# How wide can an assist feature be before it prints?

An assist feature changes the image of a neighbouring main feature and must itself leave no pattern in the resist. This page derives the width limit for two line-type assists: a clear slot in an opaque field and an opaque bar in a clear field. For numerical aperture $NA$, wavelength $\lambda$ and print threshold $T$, the narrow-feature limits are

$$
w_{\rm slot}=\frac{\lambda\sqrt T}{2NA},\qquad
w_{\rm bar}=\frac{\lambda\,(1-\sqrt T)}{2NA}.
$$

The derivation also shows on which side of the full diffraction result these limits lie, and how a dose margin enters each of them.

## Premises and conventions

**Mask.** The assist is isolated, centred at $x=0$ and unlimited along $y$. The mask is thin, with amplitude transmission 1 where it is clear and 0 where it is opaque. All lengths are given at wafer scale: a width $w$ here corresponds to $Mw$ on the mask of a system with reduction factor $M$.

**Projection.** Imaging is scalar and in focus. The lens passes spatial frequencies $|f|\le\nu$ with unit amplitude and no phase error, and blocks the others. The cutoff is

$$
\nu=\frac{NA}{\lambda},
$$

where $NA$ is the image-side numerical aperture and $\lambda$ the vacuum wavelength.

**Illumination.** A single plane wave meets the mask at normal incidence. A later section treats extended sources. Intensity is normalised to 1 in a large clear area, called the open frame.

**Resist.** The resist is positive-tone. It clears where the local dose exceeds a clearing dose $D_c$ and stays where the dose is lower. The local dose is the open-frame dose times the normalised intensity $I(x)$. At the nominal open-frame dose $D_0$ the threshold is therefore

$$
T=\frac{D_c}{D_0},\qquad 0<T<1.
$$

The word "print" then has opposite meanings for the two assists:

- A slot prints if the resist clears somewhere in its image. To stay invisible it needs $I<T$ everywhere.
- A bar prints if resist remains somewhere in its image. To stay invisible it needs $I>T$ everywhere.

The following combination measures the width in units of $\lambda/NA$:

$$
u=\nu w=\frac{NA\,w}{\lambda}.
$$

## Step 1: the field of a clear slot

The slot transmits for $|x|\le w/2$. Its spectrum is

$$
\int_{-w/2}^{w/2}e^{-2\pi i f x}\,dx=\frac{\sin(\pi f w)}{\pi f},
$$

with the value $w$ at $f=0$. The lens keeps the part with $|f|\le\nu$, so the image field is

$$
E_s(x)=\int_{-\nu}^{\nu}\frac{\sin(\pi f w)}{\pi f}\,e^{2\pi i f x}\,df .
$$

The spectrum is even in $f$. The sine part of the exponential therefore integrates to zero, and

$$
E_s(x)=\int_{-\nu}^{\nu}\frac{\sin(\pi f w)}{\pi f}\cos(2\pi f x)\,df .
$$

The field is real. At the centre the cosine equals 1, and the substitution $t=\pi f w$ gives

$$
E_s(0)=\frac{2}{\pi}\int_0^{\pi u}\frac{\sin t}{t}\,dt
=\frac{2}{\pi}\,\mathrm{Si}(\pi u)\equiv a(u).
$$

Here $\mathrm{Si}$ is the sine integral, defined by the integral in the middle. The function $a(u)$ carries the whole width dependence of the centre field.

The same result can be read in real space. A very thin line of light is spread by the lens into the kernel

$$
h(x)=\int_{-\nu}^{\nu}e^{2\pi i f x}\,df=\frac{\sin(2\pi\nu x)}{\pi x},\qquad h(0)=2\nu .
$$

The centre field is the integral of $h$ over the slot. If the slot is so narrow that $h$ hardly changes across it, the integral is $h(0)\,w=2\nu w=2u$. Step 4 turns this estimate into a bound.

## Step 2: the field of an opaque bar

A bar is the complement of a slot of equal width:

$$
t_{\rm bar}(x)=1-t_{\rm slot}(x).
$$

Imaging under one plane wave is linear in the field. The constant 1 has the single frequency $f=0$, which lies inside the pupil, so its image is again 1. Hence

$$
E_b(x)=1-E_s(x),\qquad I_b(0)=\bigl[1-a(u)\bigr]^2 .
$$

For the slot,

$$
I_s(0)=a(u)^2 .
$$

The fields are complementary, but the intensities are not. Expanding the square gives $I_b(0)=1-2a+a^2$. The term $-2a$ comes from interference between the clear background and the missing slot field, and the slot on its own has no such term.

## Step 3: why the centre decides

The print conditions apply to the whole image, so the centre must be shown to be the worst point.

Take $u\le1$. For every frequency inside the pupil, $|\pi f w|\le\pi u\le\pi$, and so $\sin(\pi f w)/(\pi f)\ge0$. The weight in the field integral is nowhere negative. Since $|\cos(2\pi f x)|\le1$,

$$
|E_s(x)|\le\int_{-\nu}^{\nu}\frac{\sin(\pi f w)}{\pi f}\,df=E_s(0).
$$

The slot image is therefore brightest at its centre.

For the bar, the same inequality gives $1-E_s(x)\ge1-a(u)$. If also $a(u)\le1$, the right side is not negative and both sides may be squared:

$$
I_b(x)\ge I_b(0).
$$

The bar image is darkest at its centre. The centre intensity thus settles the print question for both assists.

## Step 4: the narrow-feature intensities

For $t\ge0$ we have $\sin t\le t$. Integrating this from 0 to $t$ gives $\cos t\ge1-t^2/2$, and integrating once more gives $\sin t\ge t-t^3/6$. After division by $t$,

$$
1-\frac{t^2}{6}\le\frac{\sin t}{t}\le1 .
$$

Integration from 0 to $z$ yields

$$
z-\frac{z^3}{18}\le\mathrm{Si}(z)\le z .
$$

With $z=\pi u$ and the factor $2/\pi$ this becomes

$$
2u\left(1-\frac{\pi^2u^2}{18}\right)\le a(u)\le2u .
$$

The relative difference between $a(u)$ and $2u$ is therefore at most $\pi^2u^2/18$, and it vanishes as $u\to0$. To leading order in the field, the centre intensities are

$$
I_s(0)\simeq\left(\frac{2NA\,w}{\lambda}\right)^2,\qquad
I_b(0)\simeq\left(1-\frac{2NA\,w}{\lambda}\right)^2 .
$$

The upper bound on $a(u)$ also fixes the direction of the error. For $u\le1/2$,

$$
I_s(0)\le(2u)^2,\qquad I_b(0)\ge(1-2u)^2 .
$$

The narrow formulas overstate the brightness of the slot and the darkness of the bar. Both errors are on the safe side for an assist that must not print.

A slot of small width changes the intensity by $4u^2$, while a bar of the same width changes it by $4u-4u^2$. The bar's change is larger for $0<u<1/2$, because $4u-4u^2>4u^2$ is equivalent to $u<1/2$.

## Step 5: from intensity to width

For the slot, the condition $(2u)^2<T$ gives $2u<\sqrt T$, since $u$ is positive. Thus

$$
w<w_{\rm slot}=\frac{\lambda\sqrt T}{2NA}.
$$

For the bar, the condition is $(1-2u)^2>T$. On the range $u\le1/2$ the bracket is not negative, so the root is $1-2u>\sqrt T$, and

$$
w<w_{\rm bar}=\frac{\lambda(1-\sqrt T)}{2NA}.
$$

The quadratic inequality has a second branch, $2u>1+\sqrt T$. It lies outside $u\le1/2$ and is discarded.

Since $0<T<1$, both limits satisfy $u<1/2$, as the bounds in Step 4 require. Two consequences follow:

- The limits add up to $w_{\rm slot}+w_{\rm bar}=\lambda/(2NA)$. A change of threshold that widens one limit narrows the other by the same amount.
- The bar limit is the smaller of the two when $1-\sqrt T<\sqrt T$, that is, when $T>1/4$.

## Step 6: adding a dose margin

A margin $m\ge0$ has to be defined separately for each assist, because a dose increase acts on them in opposite directions.

**Slot.** More dose brings the slot closer to clearing the resist. The margin is the fractional overdose that the slot must tolerate. At the dose $(1+m)D_0$ the requirement is $(1+m)D_0I_s\le D_c$, or

$$
I_s\le\frac{T}{1+m}.
$$

**Bar.** More dose helps to clear the resist under the bar. Here the overdose margin is the fraction by which the dose at the bar centre exceeds the clearing dose when the tool runs at $D_0$. The requirement is $D_0I_b\ge(1+m)D_c$, or

$$
I_b\ge(1+m)T .
$$

The same condition says that the open-frame dose may fall to $D_0/(1+m)$ before the bar centre reaches the clearing dose. The margin thus protects the bar against underexposure.

Replacing $T$ in the width limits by these two values gives

| Assist | Limiting centre intensity | Limiting width |
|---|---|---|
| Clear slot | $T/(1+m)$ | $\dfrac{\lambda}{2NA}\sqrt{\dfrac{T}{1+m}}$ |
| Opaque bar | $(1+m)T$ | $\dfrac{\lambda}{2NA}\left[1-\sqrt{(1+m)T}\right]$ |

The bar limit is positive if $(1+m)T<1$. If this fails, even the open frame lacks the required margin. In both rows a larger $m$ gives a smaller width.

The margin can also be spent on width errors. Differentiating the narrow-feature intensities with respect to $w$ gives

$$
\frac{dI_s}{dw}=\frac{4NA}{\lambda}\sqrt{I_s},\qquad
\frac{dI_b}{dw}=-\frac{4NA}{\lambda}\sqrt{I_b}.
$$

A bar drawn too wide loses centre intensity at the second rate, and a slot drawn too wide gains it at the first.

## Step 7: the limit without the narrow-feature step

Let $g$ be the slot field allowed at the centre. For a slot $g=\sqrt{T/(1+m)}$, and for a bar $g=1-\sqrt{(1+m)T}$. In both cases $0<g<1$ under the conditions above. The full limit $u_*$ solves

$$
\frac{2}{\pi}\mathrm{Si}(\pi u_*)=g .
$$

The derivative $a'(u)=2\sin(\pi u)/(\pi u)$ is positive for $0<u<1$. Since $a(0)=0$ and $a(1)>1$, there is one solution between 0 and 1. At this solution $a=g<1$, so the conditions of Step 3 hold and the centre is still the deciding point.

The narrow formula is $u_0=g/2$. From $a(u)\le2u$ it follows that $g\le2u_*$, hence $u_*\ge u_0$. The narrow limit never exceeds the full one.

The slot and bar limits cross at $T=1/4$, both in the full result and in the narrow formula, when the limiting width $u=NA\,w/\lambda$ is plotted against the threshold without a dose margin ($m=0$). The full limit pulls away from the narrow one as the width grows, towards high $T$ for the slot and towards low $T$ for the bar.

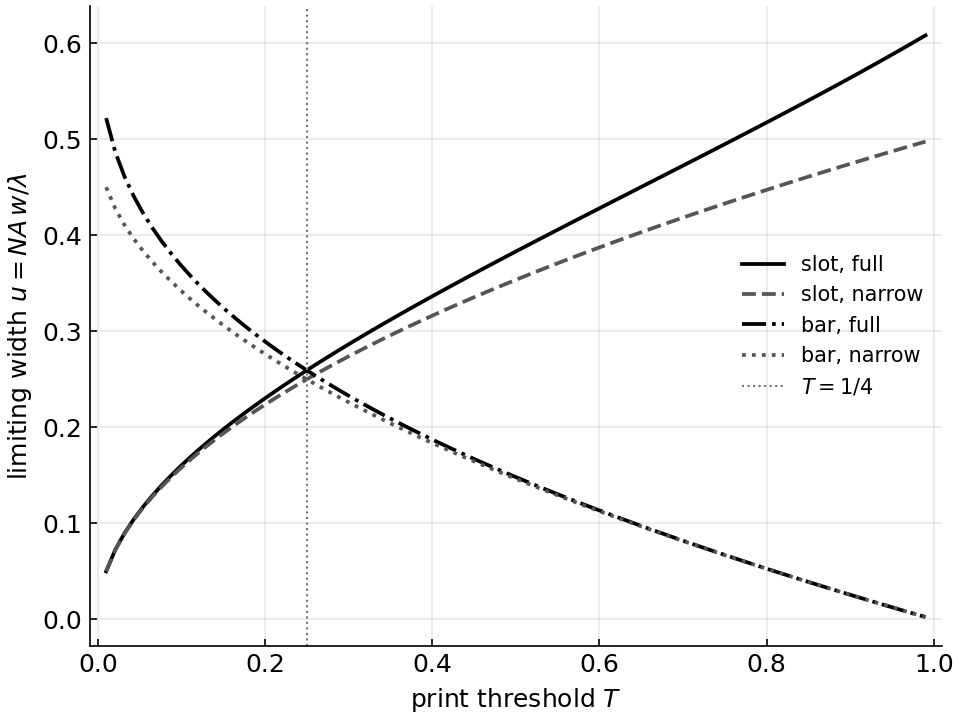

The first correction follows from $a(u)=2u(1-\pi^2u^2/18+\dots)$. Solving for $u$ and inserting $u_0=g/2$ in the small term gives

$$
w_*=\frac{\lambda g}{2NA}\left(1+\frac{\pi^2g^2}{72}+O(g^4)\right).
$$

## Step 8: extended sources

Now let the source consist of mutually incoherent points. Each point has a position $(s_x,s_y)$ in units of the pupil radius, with $s_x^2+s_y^2\le1$. The pupil is a disk.

Tilted illumination shifts the mask spectrum in the pupil. Since the mask does not vary along $y$, the diffracted light lies on a chord of the disk at height $s_y$. The half-length of this chord is $\nu q$, where

$$
q=\sqrt{1-s_y^2}\le1 .
$$

Measured from the undiffracted beam, the accepted frequencies run from $-\nu(q+s_x)$ to $\nu(q-s_x)$. This interval has length $2\nu q$ and contains $f=0$, because $|s_x|\le q$.

The slot spectrum obeys $|\sin(\pi f w)/(\pi f)|\le w$. The slot field from this source point therefore satisfies, at every $x$,

$$
|E_s(x)|\le 2\nu q\,w=2uq\le2u .
$$

Apart from a common phase, the bar field is again $1-E_s(x)$. The triangle inequality gives $|E_b(x)|\ge1-2u$ for $u\le1/2$. Squaring and averaging over the source points with normalised weights preserves both bounds:

$$
I_s(x)\le(2u)^2,\qquad I_b(x)\ge(1-2u)^2 .
$$

An assist that meets the narrow width limit therefore meets its print condition for every source whose points lie inside the pupil.

To leading order in the field, the centre value from one source point is $E_s(0)\simeq2uq$. With angle brackets for the source average,

$$
I_s(0)\simeq4u^2\langle q^2\rangle,\qquad
I_b(0)\simeq1-4u\langle q\rangle+4u^2\langle q^2\rangle .
$$

For source points on the line $s_y=0$ we have $q=1$, and the formulas of Step 4 return.

## Illustration: an opaque bar in a KrF exposure

The model exposure has $NA$ = 0.70, an assumed KrF wavelength of 248 nm and an assumed print threshold $T$ = 0.30. The bar is to have an overdose margin of 10 percent, in the sense of Step 6. Illumination is a single plane wave at normal incidence.

1. The centre intensity must be at least $(1+m)T$ = 0.330.
2. The slot field that may be missing at the centre is $g=1-\sqrt{(1+m)T}$ = 0.426.
3. The narrow-feature limit is $w_{\rm bar}=\lambda g/(2NA)$ = 75.4 nm at wafer scale.

At this width $u$ = 0.213, which is below 1/2 as required. The full formula $[1-a(u)]^2$ gives a centre intensity of 0.342, above the required value. Solving $a(u_*)=g$ numerically gives the full limit of 77.4 nm, which exceeds the narrow-feature limit by 2.6 percent.

The largest bar width by the narrow-feature rule is thus **75.4 nm**. At this width, the open-frame dose can fall to 90.9 percent of nominal with the bar still not printing in this model.